# Frequency grid for a site 64 sites from the cut

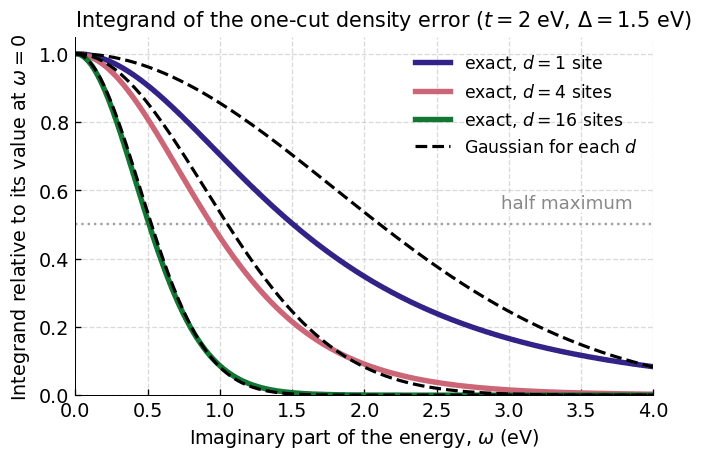

Dear Nomvula,

For the site 64 sites from the cut, build your frequency grid around a half-width of **0.25 eV**, with several points inside it. The figure stops at 16 sites, but it gives you this number in four steps.

**One curve.** Cutting the chain changes the electron density nearby. For our model insulator, with site energies alternating between ±1.5 eV and hopping 2 eV, that change is an integral over imaginary energies $\omega$, measured from midgap. Each solid curve is the exact integrand for a site at distance $d$ from the first deleted site. Only positive $\omega$ is drawn; the other half is its mirror image. Every curve is scaled to start at 1, so compare widths here, not sizes of the error.

**Three colours.** Follow the dotted line from left to right and note where it meets green, salmon and blue. The gap is 3 eV wide in all three cases, yet the width changes, so the gap alone can't set your grid. The influence of the cut travels out and back, and it fades faster per site as $\omega$ moves away from zero. A longer trip repeats that penalty more often, leaving a narrower window.

**The dashed curves.** Near $\omega=0$ the extra fading grows as $\omega^2$, and over the whole trip as $d\,\omega^2$. Keeping only this gives a Gaussian whose width goes as $1/\sqrt d$: four times the distance, half the width. Now check the solid curves on the dotted line. From salmon to green the width nearly halves; from blue to salmon it shrinks clearly less.

**The gap between solid and dashed.** The integrand also contains a factor that falls with $\omega$ but doesn't depend on distance. Where blue crosses the dotted line, the round trip has reduced the integrand only to 0.75 of its starting value. The other factor contributes 0.67, and $0.75\times0.67\approx0.50$. So right beside the cut, most of the narrowing has nothing to do with distance. At the green crossing that factor is still 0.94, and the round trip does nearly all the work. This is why the halving rule can be trusted from green onwards.

Your site is four times as far away as the green one, so take the green crossing and halve it. That is the 0.25 eV.

Don't use the Gaussian to decide where the grid ends, though. Look at salmon beyond about 1.8 eV: the exact curve lies above its dashed partner, so a Gaussian cutoff would drop more of the integral than you expect. Extend the upper limit until your result stops changing.

Best wishes,
Mateo